# Flux error of a time-to-threshold pixel

A time-to-threshold pixel collects photoelectrons until their number reaches a fixed threshold $N$, emits a pulse at that moment, and reports the elapsed time $t$. For Poisson arrivals at a constant rate and $N>2$, the quantity $(N-1)/t$ is an unbiased estimate of the flux with relative variance $1/(N-2)$, independent of the flux.

## Premises and conventions

The *flux* $\lambda>0$ is the mean number of photoelectrons that the pixel collects per unit time. If it is tied to a photon rate $\Phi$ by $\lambda=\eta\Phi$ with a known quantum efficiency $\eta$, division by $\eta$ turns an estimate of $\lambda$ into an estimate of $\Phi$ with the same relative error.

- **P1, arrivals.** The photoelectrons form a Poisson process of constant rate $\lambda$. The numbers arriving in disjoint time intervals are independent. In a short interval of length $h$, one arrival has probability $\lambda h+o(h)$ and more than one has probability $o(h)$.
- **P2, threshold.** The pixel is empty at time zero. Each photoelectron adds one to its count, no other charge enters, and none is lost. The pulse is emitted at the $N$-th arrival, where $N$ is a fixed, known integer.
- **P3, time reading.** The time from the start to the pulse is read without error, and the measurement lasts until the pulse occurs.
- **P4, repetition.** Where several pulses are used, the pixel is emptied after each one and restarts at once or after a fixed pause. Electrons arriving in the pause are discarded, and each time is counted from its own start.

The pulse time is a random variable $T$, and $t$ denotes a value of it. The symbols $\mathrm E$ and $\operatorname{Var}$ denote the mean and the variance over repeated measurements at the same flux. An *estimator* $g$ is a quantity computed from the readings and from known constants, without use of $\lambda$. Its relative bias $b$ and its relative root-mean-square (rms) error $\varepsilon$ are defined by

$$
b=\frac{\mathrm E[g]}{\lambda}-1,\qquad
\varepsilon^2=\frac{\mathrm E[(g-\lambda)^2]}{\lambda^2}=\frac{\operatorname{Var}g}{\lambda^2}+b^2 . \tag{1}
$$

The term $\operatorname{Var}g/\lambda^2$ is the *relative variance*. An estimator is *unbiased* if, for every $\lambda>0$, the mean of $|g|$ is finite and $b=0$.

## Statement

**Main result.** Under P1–P3 the pulse time has the probability density

$$
f_N(t)=\frac{\lambda^N t^{N-1}e^{-\lambda t}}{(N-1)!},\qquad t>0 . \tag{2}
$$

For $N>2$ the estimator $\hat\lambda=(N-1)/T$ satisfies

$$
\boxed{\;\mathrm E[\hat\lambda]=\lambda,\qquad
\frac{\operatorname{Var}\hat\lambda}{\lambda^2}=\frac{1}{N-2}\;} \tag{3}
$$

Its relative rms error is therefore $\varepsilon_0=1/\sqrt{N-2}$ at every flux. For $N=2$ the estimator is unbiased but has infinite variance. For $N=1$ no unbiased estimator based on $T$ exists.

Four further results accompany (3).

**A. Optimality.** Under P1–P3 with $N>2$, no unbiased estimator has a smaller variance than $\hat\lambda$, even if it uses the arrival times of all $N$ electrons.

**B. Confidence interval.** Under P1–P3 the whole distribution of $\hat\lambda/\lambda$ is independent of the flux. For a confidence level $0<\gamma<1$, the interval

$$
\frac{x_-}{T}\le\lambda\le\frac{x_+}{T},\qquad
\int_0^{x_\pm}\frac{x^{N-1}e^{-x}}{(N-1)!}\,\mathrm dx=\frac{1\pm\gamma}{2}, \tag{4}
$$

contains the true flux with probability $\gamma$.

**C. Several pulses.** Under P1–P4, let $T_1,\dots,T_K$ be the times of $K$ successive pulses, with $K$ fixed in advance and $KN>2$. The pooled estimator $\hat\lambda_K$ is unbiased, where

$$
\hat\lambda_K=\frac{KN-1}{T_1+\dots+T_K},\qquad
\frac{\operatorname{Var}\hat\lambda_K}{\lambda^2}=\frac{1}{KN-2}. \tag{5}
$$

**D. Dark electrons and late time stamps.** Let P2 be relaxed so that dark electrons count toward the threshold. They form a Poisson process of known rate $\lambda_d$, independent of the photoelectrons. Let P3 be relaxed so that the reported time is $T+\delta$, with an unknown delay $0\le\delta\le\tau$ and a fixed limit $\tau>0$. For $N>4$ the estimator $g_\tau=(N-1)/(T+\delta)-\lambda_d$ has a relative rms error bounded by

$$
\varepsilon\le\varepsilon_0\left(1+\frac{\lambda_d}{\lambda}\right)\left(1+\frac{\lambda+\lambda_d}{r_\tau}\right),\qquad
r_\tau=\frac1\tau\sqrt{\frac{(N-3)(N-4)}{N-1}} . \tag{6}
$$

## Proof of the main result

### Step 1. Number of arrivals up to a given time

Let $p_n(t)$ be the probability that $n$ photoelectrons arrive between the times $0$ and $t$, and set $p_{-1}=0$. Up to terms $o(h)$, there are two ways to have $n$ arrivals at time $t+h$: $n$ arrivals up to $t$ and none afterwards, or $n-1$ arrivals up to $t$ and one afterwards. By P1 the two intervals are independent, so the probabilities multiply:

$$
p_n(t+h)=p_n(t)\,(1-\lambda h)+p_{n-1}(t)\,\lambda h+o(h).
$$

Subtracting $p_n(t)$, dividing by $h$ and letting $h\to0$ gives

$$
\frac{\mathrm dp_n}{\mathrm dt}=\lambda\,(p_{n-1}-p_n), \tag{7}
$$

with $p_0(0)=1$ and $p_n(0)=0$ for $n\ge1$. The substitution $p_n=e^{-\lambda t}q_n$ reduces (7) to $\mathrm dq_n/\mathrm dt=\lambda q_{n-1}$. Hence $q_0=1$, and each further integration from $0$ to $t$ raises the power of $\lambda t$ by one and divides by the new exponent. The result is the Poisson distribution

$$
p_n(t)=\frac{(\lambda t)^n}{n!}\,e^{-\lambda t}. \tag{8}
$$

### Step 2. Density of the pulse time

By P2, the event that the pulse comes later than $t$ is the same as the event that at most $N-1$ electrons have arrived by $t$. Therefore

$$
\Pr(T>t)=\sum_{n=0}^{N-1}p_n(t). \tag{9}
$$

By (8) this probability equals $1$ at $t=0$ and tends to $0$ as $t\to\infty$, so the pulse occurs at a finite time with probability one. The density of $T$ is the negative derivative of (9). When (7) is inserted, neighbouring terms of the sum cancel in pairs:

$$
f_N(t)=\lambda\sum_{n=0}^{N-1}\bigl(p_n-p_{n-1}\bigr)=\lambda\,p_{N-1}(t).
$$

With (8) this is the density (2). By P3 it is also the density of the reported time.

### Step 3. Removal of the flux by scaling

Introduce the dimensionless time $X=\lambda T$. With $t=x/\lambda$ and $\mathrm dt=\mathrm dx/\lambda$, the element $f_N(t)\,\mathrm dt$ becomes $w_N(x)\,\mathrm dx$, where

$$
w_N(x)=\frac{x^{N-1}e^{-x}}{(N-1)!}. \tag{10}
$$

This density does not contain $\lambda$. A change of flux thus rescales the pulse time and leaves the shape of its distribution unchanged. For any constant $c$, the ratio of the estimator $c/T$ to the true flux is $c/X$, so its relative bias and relative variance depend on $c$ and $N$ and not on the flux.

### Step 4. Moments of the pulse time

Euler's integral $\int_0^\infty x^m e^{-x}\,\mathrm dx=m!$ holds for integers $m\ge0$. Applied to (10), it gives for every integer $k<N$

$$
\mathrm E[T^{-k}]=\lambda^k\int_0^\infty\frac{x^{N-k-1}e^{-x}}{(N-1)!}\,\mathrm dx
=\lambda^k\,\frac{(N-k-1)!}{(N-1)!}. \tag{11}
$$

For $k\ge N$ the integrand grows at least as fast as $1/x$ when $x\to0$, and the moment is infinite. The cases $k=1$ and $k=2$ are

$$
\mathrm E\!\left[\frac1T\right]=\frac{\lambda}{N-1}\quad(N>1),\qquad
\mathrm E\!\left[\frac1{T^2}\right]=\frac{\lambda^2}{(N-1)(N-2)}\quad(N>2). \tag{12}
$$

The cases $k=-1$ and $k=-2$ give $\mathrm E[T]=N/\lambda$ and $\mathrm E[T^2]=N(N+1)/\lambda^2$, so that

$$
\mathrm E[T]=\frac N\lambda,\qquad \operatorname{Var}T=\frac{N}{\lambda^2}. \tag{13}
$$

By (12) and (13), the mean of $1/T$ exceeds the reciprocal of the mean of $T$ by the factor $N/(N-1)$.

### Step 5. Mean and variance of the estimator

For an estimator $c/T$ with constant $c>0$ and $N>2$, equation (12) gives

$$
\mathrm E\!\left[\frac cT\right]=\frac{c\,\lambda}{N-1},\qquad
\mathrm E\!\left[\frac{c^2}{T^2}\right]=\frac{c^2\lambda^2}{(N-1)(N-2)}. \tag{14}
$$

The mean equals $\lambda$ when $c=N-1$, which proves that $\hat\lambda$ is unbiased. For this value of $c$ the second moment is $\lambda^2(N-1)/(N-2)$. Subtracting the square of the mean leaves

$$
\operatorname{Var}\hat\lambda=\lambda^2\left(\frac{N-1}{N-2}-1\right)=\frac{\lambda^2}{N-2},
$$

which completes the proof of (3).

### Step 6. The thresholds one and two

For $N=2$ the first moment in (12) is finite and equals $\lambda$, while the second is infinite. The estimator $1/T$ is then unbiased and has infinite variance.

For $N=1$, suppose that $g(T)$ were unbiased. With $f_1=\lambda e^{-\lambda t}$, this would require

$$
\int_0^\infty g(t)\,e^{-\lambda t}\,\mathrm dt=1\qquad\text{for every }\lambda>0 .
$$

Fix some $\lambda_0>0$. For $\lambda\ge\lambda_0$ the modulus of the integrand is bounded by $|g(t)|e^{-\lambda_0t}$, which is integrable by the definition of an unbiased estimator. By the dominated convergence theorem the integral tends to zero as $\lambda\to\infty$. This contradicts the requirement, so no such $g$ exists.

## Consequences of the main result

### Threshold needed for a given error

By (3), the relative rms error is at most a prescribed value $\varepsilon_*$ if $N\ge2+1/\varepsilon_*^2$. The same threshold serves at every flux, and by (13) the mean duration of the measurement is $N/\lambda$.

A pixel that counts the arrivals $n$ during a fixed exposure $t_e$ obeys (8), whose mean and variance both equal $\lambda t_e$. Its estimator $n/t_e$ is unbiased with relative variance $1/(\lambda t_e)$. At fixed exposure the duration is thus constant and the relative error varies as $\lambda^{-1/2}$, whereas at fixed threshold the relative error is constant and the mean duration varies as $\lambda^{-1}$. For $t_e=\mathrm E[T]$ the fixed exposure gives the relative variance $1/N$, and that of the threshold pixel is larger by the factor $N/(N-2)$.

### Other numerators

Inserting (14) into (1) and completing the square in $c$ gives the error of any estimator $c/T$:

$$
\varepsilon^2=\frac{c^2}{(N-1)(N-2)}-\frac{2c}{N-1}+1
=\frac1{N-1}+\frac{(c-N+2)^2}{(N-1)(N-2)} . \tag{15}
$$

The relative bias is $b=c/(N-1)-1$. Three choices of $c$ give the following values.

| Estimator | Relative bias $b$ | Relative mean-square error $\varepsilon^2$ |
|---|---|---|
| $N/T$ | $\dfrac{1}{N-1}$ | $\dfrac{N+2}{(N-1)(N-2)}$ |
| $(N-1)/T$ | $0$ | $\dfrac{1}{N-2}$ |
| $(N-2)/T$ | $-\dfrac{1}{N-1}$ | $\dfrac{1}{N-1}$ |

The count divided by the time, $N/T$, overestimates the flux on average. The choice $c=N-2$ minimises (15) and underestimates the flux on average.

## Proof of A: optimality

**Uniqueness among functions of the pulse time.** Let $g(T)$ be unbiased, and put $u(t)=g(t)-(N-1)/t$. The mean of $u(T)$ vanishes at every flux. After the factor $\lambda^N/(N-1)!$ in (2) is cancelled, this reads

$$
\int_0^\infty u(t)\,t^{N-1}e^{-\lambda t}\,\mathrm dt=0\qquad\text{for every }\lambda>0 .
$$

The left side is the Laplace transform of $u(t)\,t^{N-1}$, and it converges absolutely. By the uniqueness theorem for Laplace transforms, $u(t)=0$ for almost all $t$. Every unbiased estimator based on $T$ therefore equals $\hat\lambda$ with probability one.

**The earlier arrival times.** By the strong Markov property, a Poisson process restarts independently of its past at each arrival. The gaps between successive arrivals are thus independent, and each has the density $f_1=\lambda e^{-\lambda t}$. Multiplying these densities gives the joint density of the arrival times $0<t_1<\dots<t_N$, with $t_0=0$:

$$
\prod_{i=1}^{N}\lambda\,e^{-\lambda(t_i-t_{i-1})}=\lambda^N e^{-\lambda t_N}.
$$

Division by $f_N(t_N)$ gives the conditional density of the first $N-1$ times at given $T=t_N$. It equals $(N-1)!/t_N^{N-1}$ and does not contain $\lambda$.

Let $Z$ be an unbiased estimator with finite variance that uses all $N$ times. Its conditional mean $\mathrm E[Z\mid T]$ is formed with a density free of $\lambda$, so it is itself an estimator based on $T$. It has the same mean as $Z$, so it is unbiased, and by the uniqueness just proved it equals $\hat\lambda$. The law of total variance then gives

$$
\operatorname{Var}Z=\operatorname{Var}\hat\lambda+\mathrm E\bigl[\operatorname{Var}(Z\mid T)\bigr]\ge\operatorname{Var}\hat\lambda ,
$$

which proves A.

**Relation to the Cramér–Rao bound.** The density (2) is smooth in $\lambda$, its support does not depend on $\lambda$, and its integrals may be differentiated under the integral sign, so the Cramér–Rao inequality applies. From (2),

$$
\frac{\partial\ln f_N(T)}{\partial\lambda}=\frac N\lambda-T .
$$

This derivative vanishes at $\lambda=N/T$, which is thus the maximum-likelihood estimator. By (13) the derivative has mean zero and variance $N/\lambda^2$, and this variance is the Fisher information. The inequality therefore bounds the relative variance of an unbiased estimator from below by $1/N$. By A the attainable minimum is $1/(N-2)$, so the bound is not reached, and the efficiency of $\hat\lambda$, defined as the ratio of the bound to the variance, is $(N-2)/N$.

## Proof of B: confidence interval

The ratio $\hat\lambda/\lambda$ equals $(N-1)/X$, and the density (10) of $X$ is free of $\lambda$. Hence the distribution of the ratio is the same at every flux. By (8) and (9), the distribution function of $X$ is

$$
\Pr(X\le x)=\int_0^x w_N(x')\,\mathrm dx'=1-e^{-x}\sum_{n=0}^{N-1}\frac{x^n}{n!}.
$$

It is continuous and rises strictly from $0$ to $1$, so the two conditions in (4) fix $x_-$ and $x_+$ uniquely. The probability of $x_-\le X\le x_+$ is $(1+\gamma)/2-(1-\gamma)/2=\gamma$. Dividing these inequalities by $T>0$ and using $X=\lambda T$ turns them into the interval (4).

## Proof of C: several pulses

Each time $T_i$ is a sum of $N$ independent gaps with density $f_1$. By P4 and the restart property of the Poisson process, the gaps belonging to different pulses are also independent. The sum $T_1+\dots+T_K$ therefore consists of $KN$ independent gaps and is distributed as the pulse time of a pixel with threshold $KN$. Replacing $N$ by $KN$ in (3) proves (5).

For $N>2$, the arithmetic mean of the $K$ separate estimates $(N-1)/T_i$ is also unbiased. Since these estimates are independent, its relative variance is $1/[K(N-2)]$. For $K>1$ this exceeds the value in (5), because $KN-2K<KN-2$.

The arithmetic mean of the values $N/T_i$ keeps the relative bias $1/(N-1)$ for every $K$. Since $N/T_i$ is $N/(N-1)$ times the unbiased estimate, the relative variance of this mean is $N^2/[K(N-1)^2(N-2)]$. The squared bias exceeds this variance when

$$
K>\frac{N^2}{N-2}. \tag{16}
$$

## Proof of D: dark electrons and late time stamps

### Dark electrons alone

Put $r=\lambda+\lambda_d$. In a short interval $h$, one electron of either kind arrives with probability $rh+o(h)$, more than one arrives with probability $o(h)$, and disjoint intervals remain independent. The combined stream thus satisfies P1 with rate $r$, and (3) and (11) hold with $r$ in place of $\lambda$.

It follows that $(N-1)/T$ has mean $r$ and variance $r^2/(N-2)$. Subtracting the known constant $\lambda_d$ shifts the mean and leaves the variance unchanged. The estimator $g_0=(N-1)/T-\lambda_d$ is therefore unbiased, and its relative rms error is

$$
\varepsilon_d=\frac{r\,\varepsilon_0}{\lambda}=\varepsilon_0\left(1+\frac{\lambda_d}{\lambda}\right). \tag{17}
$$

This error depends on the flux, and it equals $2\varepsilon_0$ at $\lambda=\lambda_d$.

### Late time stamps

The delay $\delta$ may depend on $T$ in any way within $0\le\delta\le\tau$. The premise thus covers a clock of period $\tau$ that stamps each pulse with its next tick, the starting time being known. The delay lowers the estimate by $\Delta=g_0-g_\tau$, where

$$
\Delta=\frac{N-1}{T}-\frac{N-1}{T+\delta}=\frac{(N-1)\,\delta}{T\,(T+\delta)},\qquad
0\le\Delta\le\frac{(N-1)\,\tau}{T^2}. \tag{18}
$$

The upper limit follows from $\delta\le\tau$ in the numerator and $T+\delta\ge T$ in the denominator. Taking the mean of (18) with (11) for $k=2$ gives $0\le\mathrm E[\Delta]\le\tau r^2/(N-2)$. Since $g_0$ is unbiased, the relative bias of $g_\tau$ obeys

$$
-\frac{\tau\,r^2}{(N-2)\,\lambda}\le b\le0 . \tag{19}
$$

Squaring (18) and using (11) for $k=4$, which requires $N>4$, gives

$$
\mathrm E[\Delta^2]\le\frac{(N-1)^2\,\tau^2r^4}{(N-1)(N-2)(N-3)(N-4)}
=\left(r\,\varepsilon_0\,\frac{r}{r_\tau}\right)^2 ,
$$

with $r_\tau$ as defined in (6). The total error is $g_\tau-\lambda=(g_0-\lambda)-\Delta$. By Minkowski's inequality, the rms value of a sum is at most the sum of the rms values, whatever the correlation between the terms. With (17) this yields

$$
\lambda\,\varepsilon\le r\,\varepsilon_0+r\,\varepsilon_0\,\frac{r}{r_\tau}.
$$

Division by $\lambda$ gives (6).

### Flux range with a guaranteed error

Choose a tolerance $\kappa>0$ and let $\lambda_d>0$. By (6), a sufficient condition for $\varepsilon\le(1+\kappa)\,\varepsilon_0$ is

$$
(\lambda+\lambda_d)(r_\tau+\lambda+\lambda_d)\le(1+\kappa)\,\lambda\,r_\tau .
$$

Multiplying out and collecting powers of $\lambda$ gives

$$
\lambda^2-(\kappa r_\tau-2\lambda_d)\,\lambda+\lambda_d\,(r_\tau+\lambda_d)\le0 .
$$

The discriminant of this quadratic is $r_\tau[\kappa^2r_\tau-4(1+\kappa)\lambda_d]$. If $\kappa^2r_\tau>4(1+\kappa)\lambda_d$, the roots are real. They are then also positive, because their product $\lambda_d(r_\tau+\lambda_d)$ is positive and the same condition makes their sum $\kappa r_\tau-2\lambda_d$ positive. The error bound holds for $\lambda_-\le\lambda\le\lambda_+$, with

$$
\lambda_\pm=\frac{\kappa r_\tau}{2}-\lambda_d\pm\frac12\sqrt{r_\tau\left[\kappa^2r_\tau-4(1+\kappa)\lambda_d\right]} . \tag{20}
$$

In the limit $\lambda_d/r_\tau\to0$ at fixed $\kappa$, equation (20) gives $\lambda_+/r_\tau\to\kappa$, and the product of the roots then gives $\lambda_-/\lambda_d\to1/\kappa$. In this limit the dark rate sets the lower end of the guaranteed range and the time stamp sets the upper end. The width of the range in decibels is defined here as $20\log_{10}(\lambda_+/\lambda_-)$.

## Numerical illustration: an asynchronous spiking pixel

An asynchronous spiking pixel fires after $N$ = 500 electrons and is emptied after each pulse. Under P1–P4, equation (3) gives for a single pulse the relative variance 0.002008 and the relative rms error $\varepsilon_0$ = 4.481 % at every flux. The signal-to-noise ratio $1/\varepsilon_0$ is 22.3. The Cramér–Rao bound on the relative rms error is 4.472 %, and the efficiency is 99.6 %.

Let the pixel report $t$ = 2.5 ms. The unbiased estimate of the flux is $(N-1)/t$ = 1.996 × 10⁵ s$^{-1}$, and its standard deviation is estimated as $\varepsilon_0\hat\lambda$ = 8940 s$^{-1}$. At a confidence level of 95 %, the conditions in (4) give $x_-$ = 457.1 and $x_+$ = 544.8. The confidence interval runs from 1.829 × 10⁵ s$^{-1}$ to 2.179 × 10⁵ s$^{-1}$.

Pooling $K$ = 16 pulses according to (5) lowers the relative rms error to 1.118 %, against 1.120 % for the arithmetic mean of the separate estimates. The estimator $N/T$ would be too high on average by 0.200 %. By (16), this bias exceeds the standard deviation of the arithmetic mean once more than 502 such values are averaged.

Now give the same pixel an assumed dark rate $\lambda_d$ = 10 s$^{-1}$ and an assumed delay limit $\tau$ = 100 ns. These are parameters of a model pixel, and the remaining numbers belong to that model. Equation (6) gives $r_\tau$ = 2.22 × 10⁸ s$^{-1}$. The table lists, for five fluxes, the mean pulse time $N/(\lambda+\lambda_d)$, the error (17) with dark electrons alone, and the upper bound (6) with both effects.

| Flux $\lambda$ (s$^{-1}$) | Mean pulse time (s) | Error $\varepsilon_d$ (%) | Upper bound on $\varepsilon$ (%) |
|---|---|---|---|
| 10 | 25 | 8.96 | 8.96 |
| 1000 | 0.495 | 4.53 | 4.53 |
| 1.0 × 10⁵ | 0.00500 | 4.48 | 4.48 |
| 1.0 × 10⁷ | 5.00 × 10⁻⁵ | 4.48 | 4.68 |
| 1.0 × 10⁸ | 5.00 × 10⁻⁶ | 4.48 | 6.50 |

For the tolerance $\kappa$ = 0.1, equation (20) gives $\lambda_-$ = 100 s$^{-1}$ and $\lambda_+$ = 2.22 × 10⁷ s$^{-1}$. This range is 107 dB wide and contains the three middle rows of the table. At its upper end, (19) limits the magnitude of the relative bias to 0.446 %. Across the range the mean pulse time of the model pixel falls from 4.55 s to 2.25 × 10⁻⁵ s, while the relative rms error of a single pulse stays at or below $(1+\kappa)\,\varepsilon_0$ = 4.93 %.

The flux $\lambda$ runs along the logarithmic axis of the figure, which shows the error (17) with dark electrons alone and the upper bound (6) for $N$ = 500, $\lambda_d$ = 10 s$^{-1}$ and $\tau$ = 100 ns. Both curves lie close to $\varepsilon_0$ over several decades and rise together at low flux, where the dark electrons matter, while only the bound, which includes the late time stamps, rises at high flux. The bound crosses the level $(1+\kappa)\,\varepsilon_0$, drawn for $\kappa$ = 0.1, at $\lambda_-$ and $\lambda_+$.

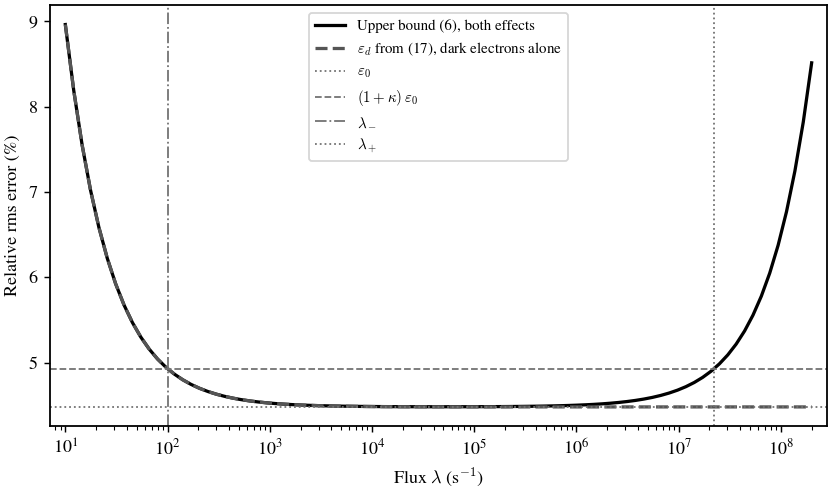

